Dear colleague,

Ring-polymer molecular dynamics (RPMD) and centroid molecular dynamics (CMD) both follow from Matsubara dynamics, a classical dynamics of smooth imaginary-time paths. I will derive it for you, obtain each method by deleting one term, and calculate what each deletion does to a correlation function.

**Premises**

Take one particle with $\hat H=\hat p^2/2m+V(\hat q)$ in equilibrium at $\beta=1/k_BT$. Let $V$ be a polynomial of even degree with a positive leading coefficient. With $Z=\mathrm{Tr}\,e^{-\beta\hat H}$ and the Heisenberg operator $\hat q(t)$, the Kubo-transformed position autocorrelation function is

$$C(t)=\frac1{\beta Z}\int_0^\beta d\lambda\,\mathrm{Tr}\left[e^{-(\beta-\lambda)\hat H}\hat q\,e^{-\lambda\hat H}\hat q(t)\right].$$

Cut $e^{-\beta\hat H}$ into an odd number $N$ of equal factors. At each cut, or bead, $l$ introduce Wigner variables $q_l,p_l$, with $l$ counted cyclically. Define

$$\rho_N=\int d\boldsymbol\Delta\prod_{l=1}^N\left\langle q_{l-1}-\tfrac12\Delta_{l-1}\right|e^{-\beta\hat H/N}\left|q_l+\tfrac12\Delta_l\right\rangle e^{ip_l\Delta_l/\hbar}.$$

Wigner transforms of Heisenberg operators evolve by Moyal's equation. Summed over the beads, its generator is

$$\mathcal L_N=\sum_l\left[\frac{p_l}{m}\partial_{q_l}-\frac2\hbar V(q_l)\sin\left(\frac\hbar2\overleftarrow\partial_{q_l}\overrightarrow\partial_{p_l}\right)\right],$$

where the left arrow acts on $V$ and the right arrow on the observable. With the centroid $Q_0=N^{-1}\sum_lq_l$,

$$C(t)=\lim_{N\to\infty}\frac{\int d\mathbf q\,d\mathbf p\,\rho_N\,Q_0\,e^{\mathcal L_Nt}Q_0}{\int d\mathbf q\,d\mathbf p\,\rho_N}.\qquad(1)$$

To verify this, integrate over the momenta. Each term of $e^{\mathcal L_Nt}Q_0$ inserts $\hat q(t)$ at one cut and the identity at the others. The factor $Q_0$ then places $\hat q$ at each cut in turn, which is the trapezoidal rule for the $\lambda$ integral.

**Keeping the lowest modes**

Define the signed Matsubara frequencies $\nu_n=2\pi n/\beta\hbar$ and the functions $T_0=1$, $T_n=\sqrt2\sin\nu_n\tau$ for $n>0$, and $T_n=\sqrt2\cos\nu_n\tau$ for $n<0$. They obey $dT_n/d\tau=\nu_nT_{-n}$. At $\tau_l=l\beta\hbar/N$ expand

$$q_l=\sum_{|n|\le(N-1)/2}Q_nT_n(\tau_l),$$

and likewise $p_l$ in modes $P_n$ and $\Delta_l$ in modes $D_n$. Orthogonality, $\sum_lT_n(\tau_l)T_k(\tau_l)=N\delta_{nk}$, gives $\sum_l\partial_{q_l}\partial_{p_l}=N^{-1}\sum_n\partial_{Q_n}\partial_{P_n}$. The mean potential $U=N^{-1}\sum_lV(q_l)$ has no mixed bead derivatives, so

$$\mathcal L_N=\sum_n\frac{P_n}{m}\partial_{Q_n}-\frac{2N}{\hbar}U\sin\left(\frac{\hbar}{2N}\sum_n\overleftarrow\partial_{Q_n}\overrightarrow\partial_{P_n}\right).$$

My first approximation is to evaluate the potential, wherever it occurs, with only the $M$ lowest modes $|n|\le K$, where $M$ is odd and $K=(M-1)/2$, and to take $N\to\infty$ at fixed $M$. Then $U$ becomes

$$U_M=\frac1{\beta\hbar}\int_0^{\beta\hbar}V(q(\tau))\,d\tau,\qquad q(\tau)=\sum_{|n|\le K}Q_nT_n(\tau),$$

and the higher modes drop out of the motion of $Q_0$. The sine now contains a fixed number of derivatives, and its terms beyond the first carry powers of $(\hbar/N)^2$. They vanish in the limit, leaving

$$\mathcal L_M=\sum_{|n|\le K}\left(\frac{P_n}{m}\partial_{Q_n}-\frac{\partial U_M}{\partial Q_n}\partial_{P_n}\right).\qquad(2)$$

This is Newtonian motion with the Hamiltonian $H_M=\sum_nP_n^2/2m+U_M$.

**The phase**

For $N\to\infty$ the symmetric Trotter formula gives the product of matrix elements in $\rho_N$, up to a constant, as

$$\exp\left\{-\frac{mN}{2\beta\hbar^2}\sum_ld_l^2-\frac\beta2\left[U(\mathbf Q+\tfrac12\mathbf D)+U(\mathbf Q-\tfrac12\mathbf D)\right]\right\},$$

with $d_l=q_l-q_{l-1}+\tfrac12(\Delta_l+\Delta_{l-1})$. Put $\varphi_n=\pi n/N$. The addition theorems, applied about the midpoints between beads, and orthogonality give

$$\sum_ld_l^2=N\sum_n\left(D_n\cos\varphi_n-2Q_{-n}\sin\varphi_n\right)^2.$$

Also $\sum_lp_l\Delta_l=N\sum_nP_nD_n$. Integrating over a discarded $P_n$ therefore sets $D_n=0$. The discarded $Q_n$ then appear in Gaussian factors that cancel from the ratio (1).

For a retained mode the Gaussian confines $D_n$ to values of order $1/N$, so the potential factor tends to $e^{-\beta U_M}$. The remaining integral over $D_n$ is the Fourier transform of a displaced Gaussian, proportional to

$$\exp\left[-\frac{\beta P_n^2}{2m\cos^2\varphi_n}+\frac{2iN\tan\varphi_n}{\hbar}P_nQ_{-n}\right].$$

As $N\to\infty$, $\cos\varphi_n\to1$ and $2N\tan\varphi_n/\hbar\to\beta\nu_n$. With all sums from here on over $|n|\le K$, we reach the Matsubara correlation function

$$C_M(t)=\left\langle Q_0\,e^{\mathcal L_Mt}Q_0\right\rangle,\qquad\theta=\sum_n\nu_nP_nQ_{-n},\qquad(3)$$

where the brackets denote the normalised average with weight $e^{-\beta(H_M-i\theta)}$.

The motion conserves this weight. The shift $q(\tau)\to q(\tau+s)$ has the generator $G_Q=-\sum_n\nu_nQ_{-n}\partial_{Q_n}$, and $G_QU_M=0$ because $U_M$ is an integral over a full period. Hence

$$\mathcal L_M\theta=\frac1m\sum_n\nu_nP_nP_{-n}+G_QU_M=0,$$

the sum cancelling in pairs since $\nu_{-n}=-\nu_n$. Both $H_M$ and $\theta$ are thus constants of the motion.

**From the phase to springs: RPMD**

Substitute $P_n=\bar P_n+im\nu_nQ_{-n}$. Completing the square gives

$$H_M-i\theta=R_M=\sum_n\left(\frac{\bar P_n^2}{2m}+\frac12m\nu_n^2Q_n^2\right)+U_M.\qquad(4)$$

This is the ring-polymer Hamiltonian in $M$ Fourier modes, with a spring on every mode except the centroid. Each Taylor coefficient of (3) in $t$ is the average of a polynomial, whose integrand is entire and has Gaussian decay in the momenta. By Cauchy's theorem we may move the contours to real $\bar P_n$, coefficient by coefficient.

In the new variables the equations of motion from (2) read

$$\dot Q_n=\frac{\bar P_n}{m}+i\nu_nQ_{-n},\qquad\dot{\bar P}_n=-\frac{\partial U_M}{\partial Q_n}-m\nu_n^2Q_n-i\nu_n\bar P_{-n}.$$

The second follows from $\dot{\bar P}_n=\dot P_n-im\nu_n\dot Q_{-n}$ on inserting the first. Thus $\mathcal L_M=\mathcal L_{RP}+i\mathcal L_I$, with

$$\mathcal L_{RP}=\sum_n\left(\frac{\bar P_n}{m}\partial_{Q_n}-\frac{\partial R_M}{\partial Q_n}\partial_{\bar P_n}\right),\qquad\mathcal L_I=G_P-G_Q,\qquad(5)$$

where $G_P=-\sum_n\nu_n\bar P_{-n}\partial_{\bar P_n}$ shifts the momentum path in $\tau$.

RPMD is the further approximation of discarding $i\mathcal L_I$, which leaves real Hamiltonian trajectories on $R_M$. Since $\mathcal L_{RP}R_M=0$, the weight $e^{-\beta R_M}$ remains stationary after this deletion.

**Averaging over the other modes: CMD**

Return to (2) and let $\Pi$ denote the average over all non-centroid modes at fixed $P_0$ and $Q_0$. By (4), integrating out those modes leaves the weight $e^{-\beta(P_0^2/2m+W)}$, where, up to a constant factor,

$$e^{-\beta W(Q_0)}=\int\prod_{n\ne0}dQ_n\,\exp\left[-\beta\left(U_M+\sum_n\tfrac12m\nu_n^2Q_n^2\right)\right].$$

Write $F_0=-\partial U_M/\partial Q_0$ for the force on the centroid. Differentiating the last equation gives $\Pi F_0=-W'$. On any function $f(P_0,Q_0)$ we have $\mathcal L_Mf=(P_0/m)\partial_{Q_0}f+F_0\,\partial_{P_0}f$, so

$$\Pi\mathcal L_Mf=\left(\frac{P_0}{m}\partial_{Q_0}-W'\partial_{P_0}\right)f\equiv\mathcal L_Cf.\qquad(6)$$

CMD is the approximation of propagating with $\mathcal L_C$, that is, classical motion on the free energy $W$. The deleted term is $\delta F\,\partial_{P_0}$, with the force fluctuation $\delta F=F_0+W'$.

**What the deletions change**

Each of the three flows is divergence-free and conserves its weight, so integration by parts gives $\langle f\mathcal Lg\rangle=-\langle g\mathcal Lf\rangle$. Odd Taylor coefficients of the correlation function therefore vanish, and the coefficient of $t^{2k}$ is $(-1)^k\mu_k/(2k)!$, with

$$\mu_k=\left\langle(\mathcal L^kQ_0)^2\right\rangle.$$

All three share $\mu_0=\langle Q_0^2\rangle$ and $\mu_1=1/\beta m$. Matsubara dynamics has $\mu_2=\langle F_0^2\rangle/m^2$, while CMD has $\langle W'^2\rangle/m^2$. Because $\Pi\,\delta F=0$,

$$C_M-C_{CMD}=\frac{\langle\delta F^2\rangle}{m^2}\frac{t^4}{4!}+O(t^6).\qquad(7)$$

For RPMD, $\mathcal L_I$ annihilates $Q_0$, $P_0$ and $F_0$, which are unchanged by shifts in $\tau$. Both $\mathcal L_M$ and $\mathcal L_{RP}$ therefore give

$$X=\mathcal L^3Q_0=\frac1{m^2}\sum_n\bar P_ng_n,\qquad g_n=\frac{\partial F_0}{\partial Q_n},$$

and they share $\mu_2$ and $\mu_3=\sum_n\langle g_n^2\rangle/\beta m^3$.

Now $X$ is proportional to $\int V''(q(\tau))\,\bar p(\tau)\,d\tau$, with $\bar p=\sum_n\bar P_nT_n$, and is unchanged when both paths are shifted together. So $(G_P+G_Q)X=0$, and

$$\mathcal L_IX=2G_PX=-\frac2{m^2}\sum_n\nu_n\bar P_{-n}g_n.$$

This is odd in the momenta, whereas $\mathcal L_{RP}X$ is even, so the cross term in $\langle(\mathcal L_{RP}X+i\mathcal L_IX)^2\rangle$ vanishes. Using $\langle\bar P_n\bar P_k\rangle=m\delta_{nk}/\beta$,

$$C_{RP}-C_M=\frac4{\beta m^3}\sum_n\nu_n^2\langle g_n^2\rangle\,\frac{t^8}{8!}+O(t^{10}).\qquad(8)$$

Equations (7) and (8) compare the three dynamics at the same finite $M$, for the position autocorrelation function in a confining polynomial potential.

**The quartic oscillator in numbers**

Take the model $V=q^4/4$ in reduced units with $m=\hbar=1$, at $\beta$ = 2 and with $M=3$, so that $\nu_1$ = 3.14. With $x=Q_0$ and $u=Q_1^2+Q_{-1}^2$,

$$U_3=\tfrac14x^4+\tfrac32x^2u+\tfrac38u^2,\qquad F_0=-x^3-3xu.$$

Then $g_0=-3(x^2+u)$ and $g_1^2+g_{-1}^2=36x^2u$. Position averages are integrals over $x$ and $u\ge0$ with weight $e^{-\beta(U_3+\nu_1^2u/2)}$, and $\langle\delta F^2\rangle$ is the average of $9x^2$ times the variance of $u$ at fixed $x$.

Adding the squared mean and the variance of $\mathcal L_{RP}X$ over the Gaussian momenta gives

$$\mu_4^{RP}=\left\langle\left(3x^5+30x^3u+18xu^2+6\nu_1^2xu-\frac{18x}{\beta}\right)^2+\frac{216x^2+144u}{\beta^2}\right\rangle.$$

By (8), the Matsubara value is smaller by $144\nu_1^2\langle x^2u\rangle/\beta$.

Quadrature gives $\mu_0$ = 0.418 and $\mu_1$ = 0.500 for all three dynamics. Matsubara dynamics and RPMD share $\mu_2$ = 0.761, while CMD gives 0.738: deleting the force fluctuation lowers this coefficient by 3.0%.

Matsubara dynamics and RPMD also share $\mu_3$ = 2.76. They separate at $\mu_4$, which is 35.6 in Matsubara dynamics and 58.9 in RPMD: deleting the imaginary Liouvillian raises this coefficient by 65%. At short times you would therefore find the CMD curve of this model below the Matsubara curve by 9.61 × 10⁻⁴ times $t^4$, and the RPMD curve above it by 5.78 × 10⁻⁴ times $t^8$, each to leading order.

Which deletion costs less at short times? The plot shows the leading terms of (7) and (8) for the quartic oscillator at $\beta$ = 2 and $M=3$, on logarithmic axes and without the higher powers of $t$, which matter more as $t$ grows. Although RPMD changes its first affected coefficient by the larger fraction, its $t^8$ term lies orders of magnitude below the $t^4$ term of CMD at the earliest times shown, and becomes comparable to it only as $t$ approaches 1.

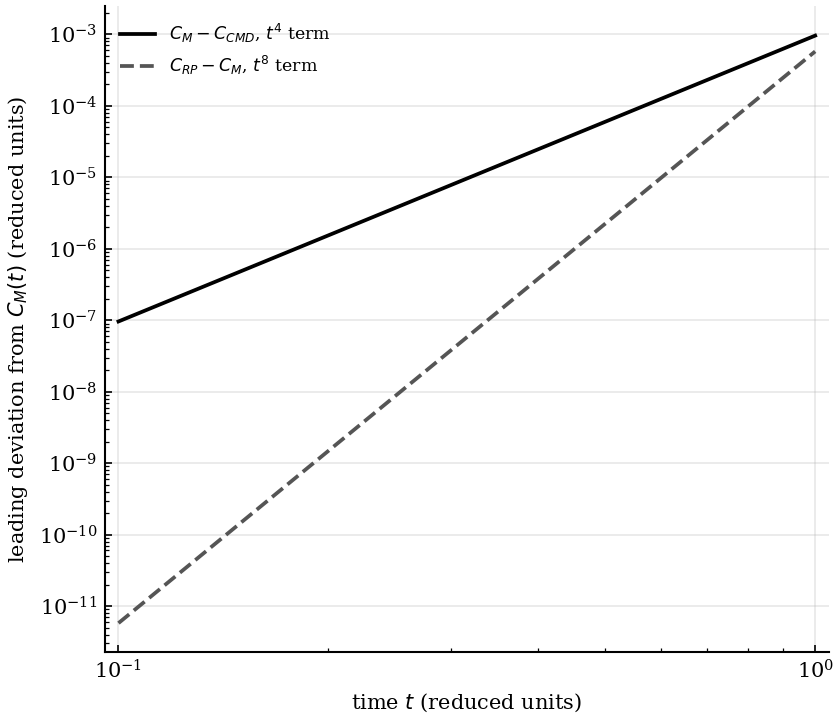

